\section*{Sequential fluorination of germanium and the harmonic law}

\textbf{Student.} Suppose atomic fluorine etches germanium by turning a surface atom into GeF, then GeF$_2$, then GeF$_3$, and finally GeF$_4$, which leaves. That makes four reactions with four cross-sections. I would expect the slowest to set the etch rate. Why do I need the other three?

\textbf{Lecturer.} Because the atom spends time in each of the four stages, and the times add. To turn that into a formula I take four premises.

First, the surface has a fixed number $n_s$ of equivalent sites per unit area. Each site is one germanium atom carrying $j=0,1,2$ or $3$ fluorine atoms, and $\theta_j$ is the fraction of sites in state $j$.

Second, fluorine atoms arrive with a constant, uniform flux $J>0$, counted in atoms per unit area and time. In a short time $dt$ a site in state $j$ gains one of them with probability $\sigma_jJ\,dt$. The cross-section $\sigma_j$ is a positive constant for the whole group GeF$_j$, and it includes the probability that an encounter leads to reaction.

Third, the fourth fluorine atom makes GeF$_4$, which leaves at once, does not return, and uncovers one bare germanium atom as the new site.

Fourth, no other process occurs: fluorine neither desorbs nor moves between sites, and the lower fluorides stay on the surface.

\textbf{Student.} A germanium atom is bonded to its neighbours. Why should its cross-section ignore what happens to them?

\textbf{Lecturer.} That independence belongs to the second premise: $\sigma_j$ depends on $j$, and neither on the neighbours nor on the history of the site. It makes the number of additions to sites of type $j$ proportional to the number of such sites, however they are arranged. Define the rate constants $k_j=\sigma_jJ$. State $j$ then loses population at the rate $k_j\theta_j$ and gains what the preceding state loses:
\begin{equation}\label{eq:rates}
\frac{d\theta_j}{dt}=k_{j-1}\theta_{j-1}-k_j\theta_j ,\qquad j=0,1,2,3 .
\end{equation}
Indices are read modulo 4, and all sums run over the four states. For $j=0$ the gain term is $k_3\theta_3$, which expresses the third premise. Adding the four equations cancels every term, so the normalisation
\begin{equation}\label{eq:norm}
\sum_j\theta_j=1
\end{equation}
is preserved. The number of germanium atoms removed per site and unit time is $\rho(t)=k_3\theta_3(t)$.

\textbf{Student.} You are about to set the derivatives to zero. But the surface is receding, so what is steady about it?

\textbf{Lecturer.} Its composition. The fractions describe whichever atoms form the surface at the moment, and they can stay constant while atoms pass through the sequence. Call the steady fractions $p_j$ and the steady removal rate per site $r$. With vanishing derivatives, Eq.~\eqref{eq:rates} says that the same current passes through every step:
\begin{equation}\label{eq:current}
k_0p_0=k_1p_1=k_2p_2=k_3p_3=r .
\end{equation}
Hence $p_j=r/(\sigma_jJ)$. Inserting this in Eq.~\eqref{eq:norm} gives
\begin{equation}\label{eq:S}
1=\frac{r}{J}\,S,\qquad S\equiv\sum_j\frac{1}{\sigma_j},
\end{equation}
and solving for $r$ and then for $p_j$ gives
\begin{equation}\label{eq:law}
r=\frac{J}{\displaystyle\sum_i 1/\sigma_i},\qquad
p_j=\frac{1/\sigma_j}{\displaystyle\sum_i 1/\sigma_i}.
\end{equation}
This is the harmonic law. Each step was forced, so the steady state is unique. No property of germanium entered beyond the four premises, so the same formulas hold for Si, SiF, SiF$_2$ and SiF$_3$ sites leading to SiF$_4$ under those premises.

\textbf{Student.} You promised times that add, and you have given me currents that match.

\textbf{Lecturer.} Follow one site from the moment it enters state $j$. By the second premise, its probability $P_j$ of still being there obeys $dP_j/dt=-k_jP_j$, so $P_j=e^{-k_jt}$. The waiting time has the probability density $-dP_j/dt=k_je^{-k_jt}$, and its mean is
\begin{equation}\label{eq:wait}
t_j=\int_0^\infty t\,k_je^{-k_jt}\,dt=\frac{1}{\sigma_jJ}.
\end{equation}
Removing one atom takes four successive waits. The mean of a sum is the sum of the means, so the mean cycle time is $T=\sum_jt_j=S/J$. Comparison with Eq.~\eqref{eq:law} shows that $r=1/T$ and $p_j=t_j/T$. The population of a state is its share of the cycle time, and the least reactive group is therefore the most abundant.

\textbf{Student.} Your populations do not contain $J$. Surely more fluorine should give a more heavily fluorinated surface.

\textbf{Lecturer.} More fluorine makes GeF$_3$ faster, and it also destroys GeF$_3$ faster by the same factor. Every term on the right of Eq.~\eqref{eq:rates} is proportional to $J$. Dividing by $J$ leaves equations in the dose $Jt$ in which the flux no longer appears. Doubling the flux thus carries the surface through the same compositions in half the time, and it doubles $r$ at unchanged $p_j$.

\textbf{Student.} Then I object to the name. The harmonic mean of four numbers has a 4 in its numerator, and your formula has none.

\textbf{Lecturer.} The harmonic mean is $\sigma_H=4/S$, so $r=J\sigma_H/4$. The divisor counts the fluorine atoms spent on each germanium atom. To see this, use Eq.~\eqref{eq:current} to add up the fluorine consumed per site and unit time:
\begin{equation}\label{eq:balance}
J\sum_j\sigma_jp_j=4r=J\sigma_H .
\end{equation}
So $\sigma_H$ is the average cross-section of the steady surface, each state being weighted by its population. The unweighted average $\sigma_A=\frac14\sum_j\sigma_j$ would assume equal populations. The Cauchy--Schwarz inequality gives $\bigl(\sum_j\sigma_j\bigr)S\ge16$, that is $\sigma_A\ge\sigma_H$, so using $\sigma_A$ overestimates the rate unless the four cross-sections are equal.

\textbf{Student.} What stops your surface from consuming more fluorine than arrives?

\textbf{Lecturer.} A condition on the parameters. The probability that an incident atom reacts is $n_s\sum_j\sigma_j\theta_j$. It stays at or below one for every composition if we require $n_s\sigma_j\le1$ for each $j$. Call its steady value $\gamma$. If the solid contains $N$ atoms per unit volume, the loss of $n_sr$ atoms per unit area and time makes a flat surface recede with speed $v$, where
\begin{equation}\label{eq:speed}
\gamma=n_s\sigma_H,\qquad v=\frac{n_sr}{N}=\frac{\gamma J}{4N}.
\end{equation}

\textbf{Student.} I still want my slowest step. How wrong is the estimate $J\sigma_{\min}$, with $\sigma_{\min}$ the smallest cross-section?

\textbf{Lecturer.} Write $k_{\min}=J\sigma_{\min}$. The state with this rate constant has the largest population, $p_{\max}$, and Eq.~\eqref{eq:current} gives $r=k_{\min}p_{\max}$. The largest of four positive fractions that sum to one is at least $1/4$ and less than 1. Therefore
\begin{equation}\label{eq:bounds}
\tfrac14J\sigma_{\min}\le r<J\sigma_{\min}.
\end{equation}
Your estimate is too high by the factor $1/p_{\max}$, which reaches 4 for equal cross-sections and tends to 1 as one state takes over the surface.

We can also say how much control each step has. Differentiating $\ln r=\ln J-\ln S$ with the other cross-sections fixed gives
\begin{equation}\label{eq:control}
\frac{\partial\ln r}{\partial\ln\sigma_j}=\frac{1}{\sigma_jS}=p_j .
\end{equation}
For a finite change, multiply one $\sigma_j$ by a factor $f>0$. This replaces $S$ by $S-(1-1/f)/\sigma_j$, so the new rate $r'$ obeys
\begin{equation}\label{eq:finite}
\frac{r'}{r}=\frac{1}{1-p_j(1-1/f)} .
\end{equation}

\textbf{Student.} All this assumes that the steady state is reached. Your sites go round a one-way cycle. If they all start bare, why can they not keep going round together, with a rate that oscillates for ever?

\textbf{Lecturer.} We can prove that any such oscillation dies out. Put $u_j=\theta_j/p_j$, so that the steady state is $u_j=1$. Since $k_j\theta_j=ru_j$, Eq.~\eqref{eq:rates} becomes $p_j\,du_j/dt=r(u_{j-1}-u_j)$. Measure the distance from the steady state by
\begin{equation}\label{eq:H}
H=\sum_jp_j(u_j-1)^2 .
\end{equation}
Its time derivative is
\begin{equation}\label{eq:dH}
\frac{dH}{dt}=2r\sum_j(u_j-1)(u_{j-1}-u_j)=-r\sum_j(u_j-u_{j-1})^2 .
\end{equation}
The second equality uses two properties of a sum round the cycle: $\sum_j(u_{j-1}-u_j)=0$ and $\sum_ju_{j-1}^2=\sum_ju_j^2$.

\textbf{Student.} That shows that $H$ cannot grow. It could still level off above zero.

\textbf{Lecturer.} To exclude that, we bound the last sum in terms of $H$ itself. Let $\bar u=\frac14\sum_ju_j$. For four numbers on a cycle,
\begin{equation}\label{eq:ring}
\sum_j(u_j-u_{j-1})^2=2\sum_j(u_j-\bar u)^2+\tfrac12(u_0-u_1+u_2-u_3)^2 ,
\end{equation}
because both sides expand to $2\sum_ju_j^2-2(u_0+u_2)(u_1+u_3)$. Next write $u_j-\bar u=(u_j-1)+(1-\bar u)$, square it, and sum with the weights $p_j$. The cross term vanishes, since $\sum_jp_ju_j=\sum_jp_j=1$. It follows that
\begin{equation}\label{eq:shift}
H\le H+(1-\bar u)^2=\sum_jp_j(u_j-\bar u)^2\le p_{\max}\sum_j(u_j-\bar u)^2 .
\end{equation}
Drop the last square in Eq.~\eqref{eq:ring}, which is not negative, and combine the result with Eqs.~\eqref{eq:dH} and \eqref{eq:shift}:
\begin{equation}\label{eq:decay}
\frac{dH}{dt}\le-\frac{2r}{p_{\max}}H=-2k_{\min}H .
\end{equation}
The product $He^{2k_{\min}t}$ therefore cannot increase, and $H(t)\le H(0)e^{-2k_{\min}t}$. Every initial composition converges to Eq.~\eqref{eq:law}.

\textbf{Student.} How long must I wait before the removal rate is close to $r$?

\textbf{Lecturer.} We have $\rho=ru_3$, and Eq.~\eqref{eq:H} gives $p_3(u_3-1)^2\le H$. An initially bare surface has $u_0=1/p_0$ and the other $u_j$ zero, so $H(0)=1/p_0-1$. Then
\begin{equation}\label{eq:transient}
\left|\frac{\rho(t)}{r}-1\right|\le\sqrt{\frac{1-p_0}{p_0p_3}}\;e^{-k_{\min}t}.
\end{equation}
For a chosen relative tolerance $\epsilon$, a sufficient waiting time is
\begin{equation}\label{eq:settle}
t_\epsilon=\frac{1}{k_{\min}}\ln\left(\frac{1}{\epsilon}\sqrt{\frac{1-p_0}{p_0p_3}}\right).
\end{equation}

\textbf{Student.} One more objection. Your rate grows without limit as the flux rises. Is that because you let GeF$_4$ leave instantly?

\textbf{Lecturer.} Yes, and we can show it by changing the third premise. Let GeF$_4$ block its site until it desorbs, with a constant probability $1/\tau$ per unit time. There are now five states, and in the steady state they again pass a common current, $r_\tau$. The four earlier populations are $r_\tau/k_j$, and the blocked fraction is $r_\tau\tau$. Normalisation gives
\begin{equation}\label{eq:tau}
r_\tau=\frac{1}{S/J+\tau}=\frac{r}{1+r\tau}.
\end{equation}
This rate saturates at $1/\tau$ as $J$ grows, and it returns to the harmonic law as $r\tau\to0$. The four earlier populations keep their ratios, each being proportional to $1/\sigma_j$.

\textbf{Student.} Then go back to the four original premises and give me numbers for the germanium sequence.

\textbf{Lecturer.} Take a model germanium surface with an assumed site density $n_s=6$~nm$^{-2}$, an assumed atom density $N=40$~nm$^{-3}$, and the assumed cross-sections in the table. The results belong to this model. Expose it to a flux $J=1000$~nm$^{-2}$\,s$^{-1}$. The largest product $n_s\sigma_j$ is 0.60, so the condition on the reaction probability is met. Equations~\eqref{eq:wait} and \eqref{eq:law} give the last two columns.

\begin{center}
\begin{tabular}{lccc}
\hline
Site & assumed $\sigma_j$ (nm$^2$) & $t_j$ (ms) & $p_j$ \\
\hline
Ge & 0.1 & 10 & 0.0299 \\
GeF & 0.04 & 25 & 0.0746 \\
GeF$_2$ & 0.005 & 200 & 0.597 \\
GeF$_3$ & 0.01 & 100 & 0.299 \\
\hline
\end{tabular}
\end{center}

The reciprocal cross-sections sum to $S=335$~nm$^{-2}$, and the mean cycle time is $T=335$~ms. Each site therefore releases GeF$_4$ at the rate $r=2.99$~s$^{-1}$. By Eq.~\eqref{eq:speed}, an incident fluorine atom reacts with probability $\gamma=0.0716$, and the surface recedes at $v=0.448$~nm/s. For a bare start and a tolerance $\epsilon=0.01$, Eq.~\eqref{eq:settle} gives a sufficient waiting time of 1.39~s.

\textbf{Student.} My slowest step is the attack on GeF$_2$, and that group covers more than half of the sites. It alone would have predicted 5~s$^{-1}$, too high by a factor of 1.68. The unweighted average would have been too high by a factor of 3.25.

\textbf{Lecturer.} And Eq.~\eqref{eq:finite} shows how the control is shared. Doubling the cross-section of GeF raises the rate by 3.9 per cent, whereas doubling that of GeF$_2$ raises it by 43 per cent. Even the second change falls short of doubling the rate, because the other three stages still take 135~ms of each cycle on average.

The rate follows your estimate $J\sigma_{\min}$ while the attack on GeF$_2$ is by far the slowest step, and then levels off towards 7.41~s$^{-1}$, the limit set by those three stages. The figure shows this by varying $\sigma_2$ at $J=1000$~nm$^{-2}$\,s$^{-1}$, with the other cross-sections as in the table. Throughout, $r$ stays between the bounds of Eq.~\eqref{eq:bounds}, whereas the unweighted estimate $J\sigma_A/4$ is always too high and misses the fall at small $\sigma_2$.

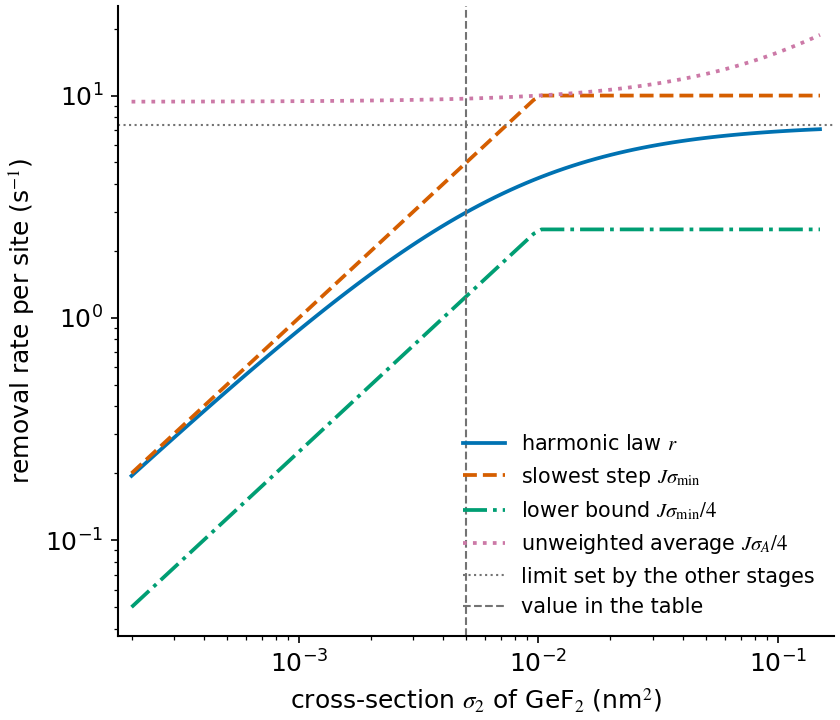

